# Logarithmic carbon loss from oxygen stored on chamber walls

**Problem.** A cycle of directional atomic layer etching of amorphous carbon consists of an oxygen step that modifies the surface, a purge of duration $t_p$, and an ion activation step of duration $T$ that removes the modified layer. The oxygen step also loads the oxidised aluminium chamber wall with oxygen, which is released later. Find the release flux, the additional carbon loss during activation, and the shortest purge that keeps this loss at or below a limit $\varepsilon>0$.

## Conventions and premises

Time $t$ is counted from the end of the oxygen step, so activation lasts from $t_p$ to $t_p+T$. The symbol $T$ is a duration; the wall temperature is $T_w$. Oxygen is counted in atoms. A carbon loss is a thickness per cycle, averaged over the wafer and counted positive. The model has five premises.

1. **Wall sites.** The wall, of area $A_w$, carries independent sites that hold one oxygen atom each. There are $N_0$ sites per unit area, with desorption energies $E$ spread evenly between $E_1$ and $E_2>E_1$. The number per unit area and unit energy is $g=N_0/(E_2-E_1)$ inside this band and zero outside.
2. **Initial state.** Each oxygen step fills all these sites. No site is refilled during purge or activation.
3. **Release.** Desorption is thermal and of first order, with rate constant $\lambda(E)=\nu\exp(-E/k_BT_w)$, where $k_B$ is Boltzmann's constant. The prefactor $\nu$ is the same for all sites, and $T_w$ is constant. The activation step does not change these rates.
4. **Transport.** The feed oxygen is gone at $t=0$. An atom released by the wall is consumed at the wafer or pumped away without delay.
5. **Wafer.** During the purge the modified surface is saturated: it takes up no oxygen and is not etched. During activation a constant fraction $\eta$ of the released atoms reacts with the wafer, and each of these removes one carbon atom as CO. This loss adds to the removal of the modified layer. The wafer has area $A_s$ and carbon number density $n_C$.

## Step 1. Emptying of sites of one energy

Let $\theta(E,t)$ be the occupied fraction of the sites of energy $E$. Premises 2 and 3 give

$$\frac{\partial\theta}{\partial t}=-\lambda(E)\,\theta,\qquad \theta(E,0)=1,$$

with the solution $\theta=\exp[-\lambda(E)t]$. The sites are independent, so the oxygen stored per unit wall area is the sum over the band,

$$N(t)=g\int_{E_1}^{E_2}\exp[-\lambda(E)t]\,dE. \tag{1}$$

The release flux is the rate at which this store falls. Differentiating under the integral gives

$$\Gamma(t)=-\frac{dN}{dt}=g\int_{E_1}^{E_2}\lambda(E)\exp[-\lambda(E)t]\,dE. \tag{2}$$

## Step 2. Integration over the flat distribution

Take $\lambda$ as the variable of integration. From premise 3, $d\lambda/dE=-\lambda/k_BT_w$, so $\lambda\,dE=-k_BT_w\,d\lambda$. Define the lifetimes at the two band edges,

$$\tau_1=\nu^{-1}\exp(E_1/k_BT_w),\qquad \tau_2=\nu^{-1}\exp(E_2/k_BT_w),$$

for which $\tau_1<\tau_2$. As $E$ rises from $E_1$ to $E_2$, $\lambda$ falls from $1/\tau_1$ to $1/\tau_2$. Exchanging the limits absorbs the minus sign:

$$\Gamma(t)=g\,k_BT_w\int_{1/\tau_2}^{1/\tau_1}e^{-\lambda t}\,d\lambda=\frac{g\,k_BT_w}{t}\,W(t), \tag{3}$$

where

$$W(t)=e^{-t/\tau_2}-e^{-t/\tau_1}.$$

For $t>0$ the first exponential is below 1 and exceeds the second, so $0<W<1$. Writing $1-W=(1-e^{-t/\tau_2})+e^{-t/\tau_1}$ and using $1-e^{-y}\le y$ gives

$$0<1-W(t)\le \frac{t}{\tau_2}+e^{-t/\tau_1}. \tag{4}$$

Both terms on the right are small in the time window $\tau_1\ll t\ll\tau_2$. There the flux follows the law

$$\Gamma(t)\simeq\frac{g\,k_BT_w}{t}. \tag{5}$$

The same law follows from the motion of the boundary between empty and full sites. Define $E^*(t)=k_BT_w\ln(\nu t)$, the energy at which $\lambda t=1$. The occupation can then be written

$$\theta=\exp\left\{-\exp\left[-\frac{E-E^*(t)}{k_BT_w}\right]\right\}.$$

This is a step of fixed shape, with empty sites below $E^*$ and full sites above it. It moves up in energy at the speed $dE^*/dt=k_BT_w/t$. While the step lies inside the band it empties $g\,dE^*/dt$ sites per unit area and time, which is (5).

## Step 3. Carbon etch rate

The whole wall releases $A_w\Gamma$ oxygen atoms per unit time. By premises 4 and 5, the wafer loses $\eta A_w\Gamma$ carbon atoms per unit time during activation. A layer of thickness $dz$ contains $n_CA_s\,dz$ carbon atoms, so the additional etch rate $r=dz/dt$ obeys

$$n_CA_s\,r=\eta A_w\Gamma.$$

Inserting (3) gives

$$r(t)=\frac{B}{t}\,W(t),\qquad B=\frac{\eta\,A_w\,g\,k_BT_w}{n_CA_s}. \tag{6}$$

The product $g\,k_BT_w$ is a number per area and $n_C$ is a number per volume, so $B$ is a length. Inside the time window the rate is $r\simeq B/t$. The prefactor $\nu$ sets the position of the window through $\tau_1$ and $\tau_2$, but it does not enter $B$.

## Step 4. Loss during activation

With the rate $B/t$, the loss accumulated between $t_p$ and $t_p+T$ is

$$d=\int_{t_p}^{t_p+T}\frac{B}{t}\,dt=B\left[\ln(t_p+T)-\ln t_p\right],$$

that is,

$$\boxed{d=B\ln\left(1+\frac{T}{t_p}\right)}. \tag{7}$$

The loss for the finite band, with $W$ kept, follows from $\Gamma=-dN/dt$:

$$d_{\text{band}}=\int_{t_p}^{t_p+T}\frac{B\,W(t)}{t}\,dt=\frac{\eta A_w}{n_CA_s}\left[N(t_p)-N(t_p+T)\right]. \tag{8}$$

To compare the two, note that on the interval of integration the first term of the bound (4) is largest at the end and the second is largest at the start. Hence $0<1-W\le\delta$ throughout activation, with

$$\delta=\frac{t_p+T}{\tau_2}+e^{-t_p/\tau_1}. \tag{9}$$

Multiplying $1-\delta\le W<1$ by the positive function $B/t$ and integrating gives

$$(1-\delta)\,d\le d_{\text{band}}<d. \tag{10}$$

Equation (7) is therefore an upper bound on the loss of the model, and it exceeds that loss by at most the fraction $\delta$ of its own value.

## Step 5. Shortest purge

Require $d\le\varepsilon$. Dividing (7) by $B>0$ and applying the exponential function, which is increasing, preserves the inequality:

$$1+\frac{T}{t_p}\le e^{\varepsilon/B},\qquad\text{or}\qquad \frac{T}{t_p}\le e^{\varepsilon/B}-1.$$

Both sides of the last inequality are positive, so taking reciprocals reverses it:

$$\boxed{t_p\ge t_{\min}=\frac{T}{\exp(\varepsilon/B)-1}}. \tag{11}$$

Each step is reversible, so (11) is necessary and sufficient for the rate law $B/t$. By (10) it is also sufficient for the finite band, whose loss at $t_p=t_{\min}$ lies between $(1-\delta)\varepsilon$ and $\varepsilon$. The range of validity of (7), and of (11) as the shortest purge, is that of premises 1 to 5 together with $\delta\ll1$, which means $t_p\gg\tau_1$ and $t_p+T\ll\tau_2$.

## Step 6. Consequences within this range

**Scaling with the activation time.** The two durations enter (7) through their ratio. Doubling the activation time at a fixed loss limit therefore doubles the required purge.

**Tightening the limit.** Put $x=\varepsilon/B$. Since $e^x-1=(e^{x/2}-1)(e^{x/2}+1)$,

$$\frac{t_{\min}(\varepsilon/2)}{t_{\min}(\varepsilon)}=e^{x/2}+1>2. \tag{12}$$

Halving the allowed loss more than doubles the purge.

**Simple bounds.** The inequality $e^x-1>x$ bounds $t_{\min}$ from above. The identity $1/(e^x-1)=\tfrac12[\coth(x/2)-1]$, with $\coth y>1/y$ for $y>0$, bounds it from below:

$$T\left(\frac{B}{\varepsilon}-\frac12\right)<t_{\min}<T\,\frac{B}{\varepsilon}. \tag{13}$$

For $\varepsilon\ll B$ the purge thus grows in inverse proportion to the limit.

**Wall properties.** By (11), $t_{\min}$ increases with $B$. By (6), reducing $\eta$, $g$ or the area ratio $A_w/A_s$ shortens the required purge.

## Numerical illustration

An amorphous carbon wafer of diameter 300 mm is activated for $T$ = 5 s per cycle in a chamber with an oxidised aluminium wall. The additional loss is to stay at or below $\varepsilon$ = 0.005 nm per cycle. The following parameters are all assumed, so the results belong to the model and are not properties of the real materials.

| Assumed parameter | Value |
|---|---|
| Wall area $A_w$ | 1 m² |
| Wall temperature $T_w$ | 330 K |
| Site density $N_0$ | 10¹⁵ cm⁻² |
| Lower band edge $E_1$ | 0.6 eV |
| Upper band edge $E_2$ | 1.2 eV |
| Prefactor $\nu$ | 10¹³ s⁻¹ |
| Reacting fraction $\eta$ | 0.2 |
| Carbon number density $n_C$ | 10²³ cm⁻³ |

**Loss coefficient.** The thermal energy is $k_BT_w$ = 0.0284 eV and the density of sites in energy is $g$ = 1.67 × 10¹⁵ cm⁻² eV⁻¹. Their product is 4.74 × 10¹³ cm⁻². The wafer area is $A_s$ = 707 cm², so $A_w/A_s$ = 14.1. Equation (6) gives $B$ = 0.0134 nm.

**Purge time.** With $\varepsilon/B$ = 0.373, equation (11) gives

$t_{\min}$ = **11.1 s**.

This lies between the bounds 10.9 s and 13.4 s of (13). Equation (7) gives the losses for other purge times:

| Purge $t_p$ (s) | Loss $d$ (nm) | Limit met |
|---|---|---|
| 2 | 0.0168 | no |
| 5 | 0.00930 | no |
| 20 | 0.00299 | yes |

By (12), halving the limit would lengthen the shortest purge by a factor of 2.20, to 24.4 s.

A bend near $t_p=T$ separates short purges, for which the loss falls only logarithmically, from long ones, for which it falls as $BT/t_p$. The curves show (7) against the purge duration for $B$ = 0.0134 nm and activation times of 2.5, 5 and 10 s. The middle curve crosses the limit $\varepsilon$ at $t_{\min}$ = 11.1 s, and each doubling of $T$ moves the crossing to twice the purge.

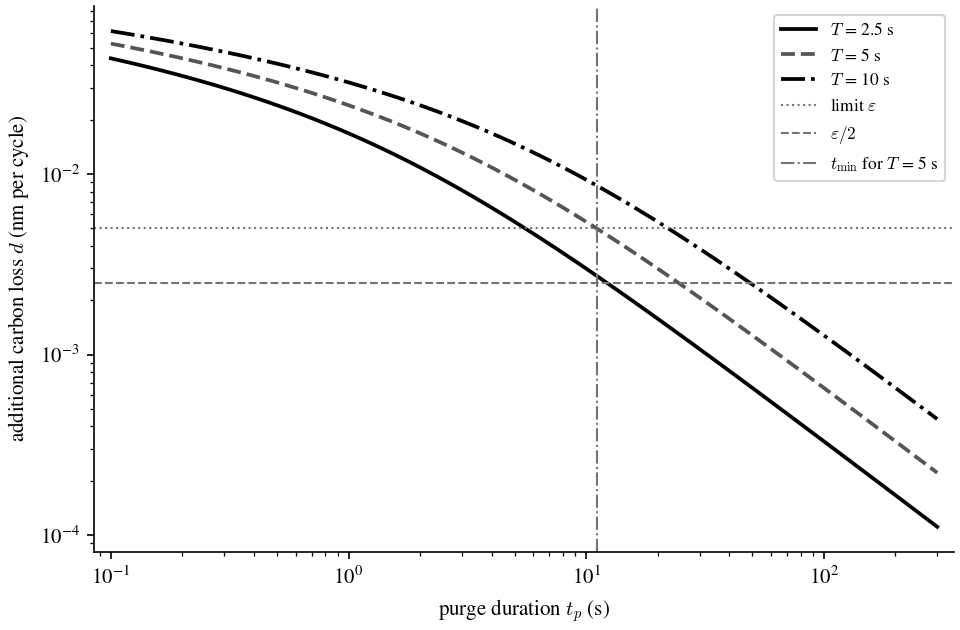

**Check of the time window.** The edge lifetimes are $\tau_1$ = 1.46 × 10⁻⁴ s and $\tau_2$ = 2.12 × 10⁵ s. During an activation that starts at $t_{\min}$, the boundary $E^*$ moves from 0.920 eV to 0.930 eV, inside the band. Equation (9) gives $\delta$ = 7.6 × 10⁻⁵, so the condition $\delta\ll1$ is met. Solving $d_{\text{band}}=\varepsilon$ numerically with (1) and (8) gives a purge of 11.064 s for the finite band, against 11.065 s from the logarithmic law.